\section*{Six-valley interference in the contact couplings of silicon-29 around an arsenic donor}

\subsection*{The density at a lattice site}

A donor electron in a crystal with six conduction valleys is a superposition of six Bloch waves, and the contact coupling of a nucleus measures their squared sum at its position. Take a diamond lattice with cubic constant $a$ and the donor at the origin. The sites are $\mathbf R=(X_1,X_2,X_3)=(a/4)(n_1,n_2,n_3)$, at distance $R$. On the even sublattice the three integers are even and their sum is a multiple of 4; on the odd sublattice they are odd and their sum is 3 modulo 4.

The model has three premises. The valleys lie at $\pm k_0$ on the cube axes, with $k_0=(2\pi/a)(1-\delta)$, and enter the $A_1$ ground state with equal coefficients. The two valleys on axis $j$ share a real normalised envelope $F_j$, and overlaps between valleys are dropped from the norm. The periodic part $u_{\pm j}$ of each Bloch function has unit mean square modulus over a cell and takes the same real value $\sqrt\eta$ at every site of both sublattices. Thus
\begin{equation}
\psi(\mathbf r)=\frac1{\sqrt6}\sum_{j=1}^3F_j\left(u_{+j}e^{ik_0x_j}+u_{-j}e^{-ik_0x_j}\right).
\end{equation}

\paragraph{Predict.} By what factor can the density at a site exceed the sum of the six separate valley densities?

Each pair of opposite valleys gives $2\sqrt\eta\,F_jc_j$, with $c_j=\cos k_0X_j$, so
\begin{equation}
|\psi(\mathbf R)|^2=\frac{2\eta}{3}\left(F_1c_1+F_2c_2+F_3c_3\right)^2 .
\end{equation}
Adding densities instead gives the incoherent value $(\eta/3)\sum_jF_j^2$. By the Cauchy--Schwarz inequality the squared bracket is at most $3\sum_jF_j^2$, so the ratio lies between 0 and 6.

Measure spins in units of $\hbar$ and write the magnetic moments as $-g_e\mu_B\mathbf S$, with $g_e>0$, and $g_n\mu_N\mathbf I$. The Fermi contact interaction of a nonrelativistic electron with a point nucleus is $A\,\mathbf S\cdot\mathbf I$, where in SI units
\begin{equation}
A=C|\psi(\mathbf R)|^2,\qquad C=\tfrac23\mu_0g_e\mu_Bg_n\mu_N .
\end{equation}
For a host nucleus this is the contact superhyperfine coupling, and it has the sign of $g_n$. Dipolar couplings and the spin of the donor nucleus are left out of the model.

\subsection*{Dimensional analysis}

Choose envelopes with transverse radius $\rho_t=\rho e^{\gamma/3}$ and longitudinal radius $\rho_l=\rho e^{-2\gamma/3}$:
\begin{equation}
F_j=\frac{f_j}{\sqrt{\pi\rho^3}},\qquad f_j=\exp\left(-\sqrt{\frac{R^2-X_j^2}{\rho_t^2}+\frac{X_j^2}{\rho_l^2}}\right).
\end{equation}
Since $\rho_t^2\rho_l=\rho^3$, the anisotropy $\gamma\ge0$ changes the shape at fixed norm.

\paragraph{Predict.} Apart from an energy scale, how many numbers fix the coupling at a given site?

The product $C\eta$ is an energy times a volume, and the other quantities are the four lengths $a$, $1/k_0$, $\rho_t$ and $\rho_l$. They supply one energy and three ratios, which we take as $a/\rho$, $\delta$ and $\gamma$:
\begin{equation}\label{eq:A}
A=\frac23A_*\Big(\sum_jf_jc_j\Big)^2,\qquad A_*=\frac{C\eta}{\pi\rho^3}.
\end{equation}
In terms of the Bohr radius $a_0$, the hartree $E_h$ and the fine-structure constant $\alpha$, we have $\mu_0\mu_B^2=\pi\alpha^2E_ha_0^3$ and $\mu_N=\mu_Bm_e/m_p$, hence
\begin{equation}
A_*=\frac23g_eg_n\eta\,\alpha^2\frac{m_e}{m_p}\left(\frac{a_0}{\rho}\right)^3E_h .
\end{equation}

Define the radius as the decay length $\rho=\hbar/\sqrt{2mE_b}$ of a state with mass $m$ and binding energy $E_b$. The model arsenic donor has the assumed values $E_b=50$ meV, $m=0.3\,m_e$, $\gamma=0.5$ and $g_e=2$. For the host we assume $a=0.54$ nm, $\delta=0.15$ and $\eta=150$, and for silicon-29 we assume spin $1/2$ and $g_n=-1.1$. All results below belong to this model. It has $\rho=1.59$ nm, $a/\rho=0.339$ and $A_*/h=-1.54$ MHz. Each parameter is varied below at fixed $\eta$.

\subsection*{Large and small radius}

For $\gamma=0$ the three envelopes coincide, and Eq.~\eqref{eq:A} factorises:
\begin{equation}\label{eq:iso}
A=\tfrac23A_*e^{-2R/\rho}\Phi^2,\qquad \Phi=c_1+c_2+c_3 .
\end{equation}
The incoherent value is then $A_*e^{-2R/\rho}$.

\paragraph{Predict.} Does tighter binding raise or lower the coupling of a given nucleus?

The answer depends on its distance. The factor $\Phi$ is independent of $\rho$, so $|A|\propto\rho^{-3}e^{-2R/\rho}$. For $\rho\gg R$ this is $\rho^{-3}(1-2R/\rho+\dots)$, while for $\rho\ll R$ the exponential drives it to zero. With $\rho\propto E_b^{-1/2}$, at any site with $\Phi\ne0$,
\begin{equation}
\frac{d\ln|A|}{d\ln E_b}=\frac32-\frac R\rho .
\end{equation}
Couplings grow inside $R=3\rho/2=2.39$ nm and shrink outside.

A purely Coulombic donor has $\rho=a_B=\epsilon(m_e/m)a_0$. The compiled static dielectric constant of silicon, $\epsilon=11.7$ (Ioffe Institute, 300 K), gives $a_B=2.06$ nm and a binding energy of 29.8 meV. The model arsenic donor has a scale $|A_*|$ that is $(a_B/\rho)^3=2.17$ times that of the Coulombic one. Their couplings are equal at $R=\frac32\ln(a_B/\rho)/(\rho^{-1}-a_B^{-1})=2.71$ nm.

\subsection*{Valleys near the zone boundary}

Keep $\gamma=0$ and write $k_0X_j=\pi n_j/2-\theta_j$, where $\theta_j=2\pi\delta X_j/a$.

\paragraph{Predict.} The four nearest neighbours see the largest envelope. What is their coupling as $\delta\to0$?

The addition theorem for the cosine gives
\begin{equation}\label{eq:phase}
c_j=\begin{cases}(-1)^{n_j/2}\cos\theta_j,&n_j\text{ even},\\(-1)^{(n_j-1)/2}\sin\theta_j,&n_j\text{ odd}.\end{cases}
\end{equation}
At $\delta=0$ the coupling therefore vanishes on the whole odd sublattice, nearest neighbours included. On the even sublattice the sum of the $n_j/2$ is even, so either none or two of them are odd. Expanding for small $\theta_j$, with the odd pair placed on axes 1 and 2, gives
\begin{equation}
\Phi^2\simeq\begin{cases}9-3(2\pi\delta R/a)^2,&\text{no }n_j/2\text{ odd},\\1-\theta_1^2-\theta_2^2+\theta_3^2,&\text{two odd}.\end{cases}
\end{equation}
The limit has three classes of sites, with weights $9:1:0$. For the nearest neighbour $(1,1,1)$,
\begin{equation}
\Phi^2=9\sin^2\frac{\pi\delta}{2}=\frac{9\pi^2\delta^2}{4}\left(1-\frac{\pi^2\delta^2}{12}+\dots\right).
\end{equation}
The leading term is 0.500 in the model, against the full value 0.490. For $(4,0,0)$ the two-term expansion gives 6.34, against 6.70.

The expansion parameter is $\theta_j$, which grows with distance. The factors $\cos^2\theta_j$ and $\sin^2\theta_j$ of the two sublattices become equal at
\begin{equation}
|X_j|=\frac{a}{8\delta}=0.450\ \text{nm},
\end{equation}
and at twice this coordinate their values at the origin are interchanged. This crossover is shorter than $\rho$, so the pattern $9:1:0$ is lost within the envelope of the model donor.

\subsection*{Weak and strong anisotropy}

With direction cosines $\nu_j=X_j/R$, the exponent of $f_j$ is $-(R/\rho)[1+\gamma(\nu_j^2-\frac13)]$ to first order in $\gamma$. At a fixed site,
\begin{equation}\label{eq:gamma}
A=\frac23A_*e^{-2R/\rho}\Big[\Phi^2-\frac{2\gamma R}{\rho}\Phi\sum_j\big(\nu_j^2-\tfrac13\big)c_j\Big]+O(\gamma^2).
\end{equation}
The correction vanishes on a body diagonal. Relative to the leading term it is proportional to $\gamma R/(\rho\Phi)$, so distance and near cancellation both amplify it.

\paragraph{Predict.} Far from the donor, along which of $[100]$, $[110]$ and $[111]$ does the oscillation keep its full contrast?

Along $[100]$ two envelopes decay with $\rho_t$ and have $c_j=1$, while the oscillating one decays with $\rho_l$. Along $[110]$ one envelope decays with $\rho_t$ and two oscillate. Along $[111]$ all three are equal. Equation~\eqref{eq:A} becomes
\begin{align}
A_{[100]}&=\tfrac83A_*e^{-2R/\rho_t}\left[1+\tfrac12e^{-R/L_1}\cos k_0R\right]^2,\\
A_{[110]}&=\tfrac23A_*e^{-2R/\rho_t}\left[1+2e^{-R/L_2}\cos(k_0R/\sqrt2)\right]^2,\\
A_{[111]}&=6A_*e^{-2R/\rho_d}\cos^2(k_0R/\sqrt3),
\end{align}
where $L_1^{-1}=\rho_l^{-1}-\rho_t^{-1}$, $L_2^{-1}=[(\rho_t^{-2}+\rho_l^{-2})/2]^{1/2}-\rho_t^{-1}$ and $\rho_d^{-2}=(2\rho_t^{-2}+\rho_l^{-2})/3$.

The body diagonal keeps full contrast at every distance. Along $[100]$ and for $R\gg L_1$, the oscillation is a relative correction $e^{-R/L_1}\cos k_0R$, and the coupling tends to 4 times its incoherent value because four valleys remain in phase. The crossover length is $L_1\simeq(\rho/\gamma)(1-\gamma/6)$ for small $\gamma$ and $L_1\simeq\rho_l(1+e^{-\gamma})$ for large $\gamma$; the model has $L_1=2.90$ nm. Along $[110]$ the bracket cannot vanish beyond $R=L_2\ln2=3.59$ nm.

\subsection*{The shells in numbers}

A shell is the set of sites related by permutations of the $n_j$ and by even numbers of sign changes. These operations leave Eq.~\eqref{eq:A} unchanged. The last three columns give $|A|/h$ in MHz, the incoherent one for $\gamma=0$.

\begin{center}
\begin{tabular}{cccccc}
Shell&Sites&$R$ (nm)&Incoherent&$\gamma=0$&$\gamma=0.5$\\\hline
$(1,1,1)$&4&0.234&1.15&0.375&0.368\\
$(2,2,0)$&12&0.382&0.952&0.388&0.293\\
$(3,1,-1)$&12&0.448&0.876&0.0195&0.00785\\
$(4,0,0)$&6&0.540&0.780&3.48&3.57\\
$(4,4,0)$&12&0.764&0.589&1.86&1.85
\end{tabular}
\end{center}

Interference breaks the ordering by distance: with anisotropy included, $(4,0,0)$ couples 9.71 times as strongly as the nearest neighbours. Anisotropy multiplies the coupling of $(1,1,1)$, where the correction in Eq.~\eqref{eq:gamma} vanishes, by 0.982. It multiplies that of $(3,1,-1)$, where $\Phi=-0.183$, by 0.404.

\subsection*{Sums over many sites}

Let $a/\rho\to0$ at fixed $w=2\pi\delta\rho/a$. The phases $\theta_j=wX_j/\rho$ and the envelopes are then constant across a cubic cell. A lattice sum becomes the integral of an average over the eight sites of a cell, with site density $8/a^3$.

\paragraph{Predict.} Does interference survive in $\sum A$? Does it survive in $\sum A^2$?

By Eq.~\eqref{eq:phase}, the four even sites have $c_j=\sigma_j\cos\theta_j$ and the four odd sites have $c_j=\sigma_j\sin\theta_j$. In each set the signs run through the four triples with $\sigma_1\sigma_2\sigma_3=1$, so products $\sigma_i\sigma_j$ with $i\ne j$ average to zero. The cell average of $(\sum_jf_jc_j)^2$ is therefore $\frac12\sum_jf_j^2$. Each $f_j^2$ integrates to $\pi\rho^3$, and
\begin{equation}
\sum A=A_{\rm tot}=8\pi(\rho/a)^3A_*=\frac{8C\eta}{a^3}.
\end{equation}
This equals the incoherent sum and is independent of $\rho$, $\delta$ and $\gamma$. The model has $|A_{\rm tot}|/h=993$ MHz.

For the second moment set $\gamma=0$, here and in all later sums. The terms of $\Phi^4$ that survive the sign average are $\sum_jc_j^4+6\sum_{i<j}c_i^2c_j^2$. Averaging them over the two sublattices gives
\begin{equation}
\overline{\Phi^4}=\frac{45}{8}+\frac18\sum_j\cos4\theta_j+\frac32\sum_{i<j}\cos2\theta_i\cos2\theta_j .
\end{equation}
The oscillating terms are plane waves with wave numbers $q=4w/\rho$ and $q=2\sqrt2\,w/\rho$. With
\begin{equation}
\int e^{-4r/\rho}\cos(\mathbf q\cdot\mathbf r)\,d^3r=\frac{\pi\rho^3/8}{[1+(q\rho/4)^2]^2},
\end{equation}
the square of Eq.~\eqref{eq:iso} sums to
\begin{equation}\label{eq:K}
\sum A^2=\pi\left(\frac\rho a\right)^3A_*^2K,\qquad K=\frac52+\frac{1}{6(1+w^2)^2}+\frac{2}{(1+w^2/2)^2}.
\end{equation}
Incoherent addition would give $K=1$. Interference thus survives in the second moment, with the limits
\begin{equation}
K\simeq\frac{14}{3}-\frac73w^2\quad(w\ll1),\qquad K\simeq\frac52+\frac{49}{6w^4}\quad(w\gg1).
\end{equation}
The first plateau is the pattern $9:1:0$, and the second is the average over three independent uniform phases. The midpoint between them lies at $w=0.886$, or $\delta=0.0478$ for the model radius. The model lies beyond it, with $w=2.78$ and $K=2.59$.

Compared with the incoherent value $K=1$, the coherent factor of Eq.~\eqref{eq:K} is larger at every $w$, as the plot shows for $\gamma=0$ in the limit $a/\rho\to0$. It falls from the plateau $14/3$ of the pattern $9:1:0$ to the plateau $5/2$ of independent phases, passing halfway at $w=0.886$. The vertical line marks the model donor, which is already close to the lower plateau.

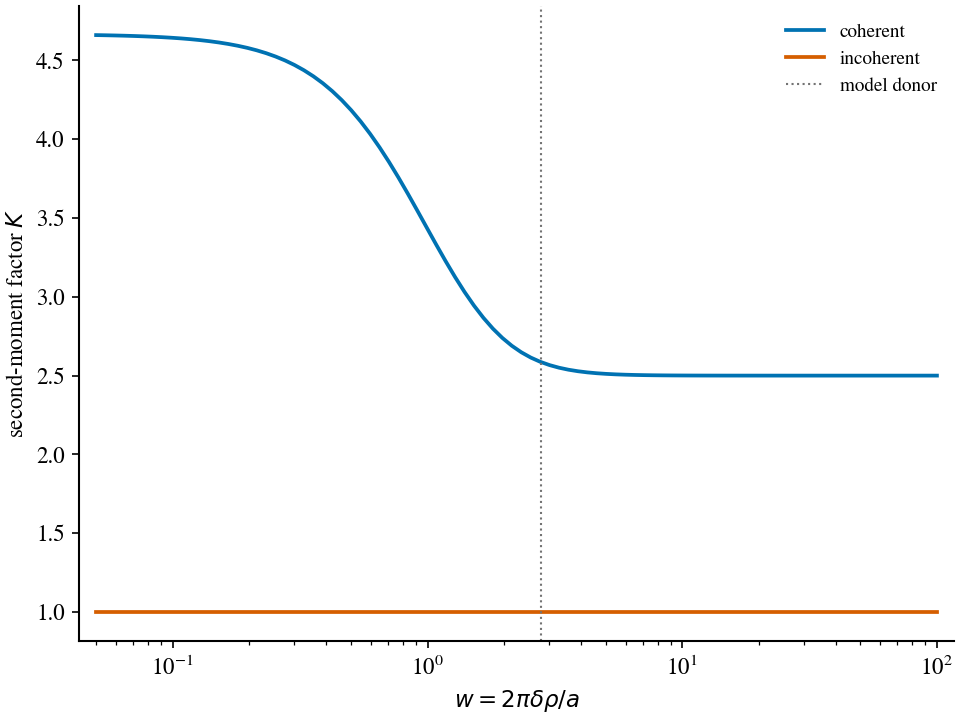

The integral includes the donor site, which holds no silicon nucleus. Its term is $36A_*^2$, a fraction $36(a/\rho)^3/(\pi K)$ of Eq.~\eqref{eq:K}. Let a prime mark sums without this site. Subtracting it gives the estimate $\sum'A^2=173\,A_*^2$. Direct summation of Eq.~\eqref{eq:iso} squared, over the sites with all $|n_j|\le23$, gives $185\,A_*^2$.

\subsection*{Weak and strong magnetic field}

For one nucleus in a field $B$ along $z$, take $H=g_e\mu_BBS_z-g_n\mu_NBI_z+A\,\mathbf S\cdot\mathbf I$.

\paragraph{Predict.} Above what field does the coupling act as a shift of the electron frequency instead of exchanging the two spins?

The two states with antiparallel spins differ in diagonal energy by $D=(g_e\mu_B+g_n\mu_N)B>0$ and are joined by the matrix element $A/2$. Their splitting is
\begin{equation}
\sqrt{D^2+A^2}\simeq\begin{cases}|A|+D^2/(2|A|),&D\ll|A|,\\D+A^2/(2D),&D\gg|A|.\end{cases}
\end{equation}
By Rabi's two-level formula the exchange probability peaks at $A^2/(A^2+D^2)$, which falls as $B^{-2}$ at large field. The crossover $D=|A|$ lies at 0.128 mT for the $(4,0,0)$ shell with $\gamma=0.5$. Far above it the coupling reduces to $AS_zI_z$.

\subsection*{Dense and dilute silicon-29}

Take the strong-field limit. Let each host site independently carry an unpolarised silicon-29 nucleus with probability $p$, and let the nuclei not interact with each other. An occupied site shifts the electron's angular frequency by $\pm A/2\hbar$ with equal probability. The electron coherence, averaged over nuclear states and placements, is
\begin{equation}
W(t)={\prod}'\left[1-p+p\cos\frac{At}{2\hbar}\right].
\end{equation}

\paragraph{Predict.} Does dilution merely stretch this decay in time, or does it change the shape?

Use $\ln(1-p+p\cos x)=-px^2/2+p(1-3p)x^4/24+\dots$ for each factor:
\begin{equation}
\ln W=-\frac{t^2}{T^2}+\frac{1-3p}{6pN}\,\frac{t^4}{T^4}+\dots,\qquad T^2=\frac{8\hbar^2}{p\sum'A^2},\qquad N=\frac{(\sum'A^2)^2}{\sum'A^4}.
\end{equation}
Here $N$ is an effective number of sites, since it equals their count when all couplings are equal. In the limit of Eq.~\eqref{eq:K},
\begin{equation}
T=\frac{\hbar}{|A_{\rm tot}|}\sqrt{\frac{512\pi}{pK}}\left(\frac\rho a\right)^{3/2}.
\end{equation}
On either plateau $T\propto p^{-1/2}E_b^{-3/4}$. Interference multiplies the incoherent value of $T$ by $\sqrt{3/14}$ for small $w$ and by $\sqrt{2/5}$ for large $w$.

The shape depends on $pN$. For $pN\gg1$ the quartic term is small against the quadratic one up to $t=T$. For $p\to0$ at fixed $t$, the product becomes $W\simeq1-p\sum'[1-\cos(At/2\hbar)]$, a sum of beats from single nuclei.

The same parameter controls the differences between donors. The sum of $A^2$ over occupied sites has mean $p\sum'A^2$ and variance $p(1-p)\sum'A^4$. Its relative standard deviation is $\sqrt{(1-p)/(pN)}$, which reaches one at $p_c=1/(N+1)$.

The direct sums give $N=145$ and $p_c=0.00686$. At $p=0.05$, above this crossover, $T=96.2$ ns, the quartic coefficient is 0.020 and the relative deviation is 0.36. At $p=0.001$, below it, $T=681$ ns, the quartic coefficient is 1.1 and the relative deviation is 2.6. In this dilute case the variance of the electron frequency differs from donor to donor by more than its ensemble mean.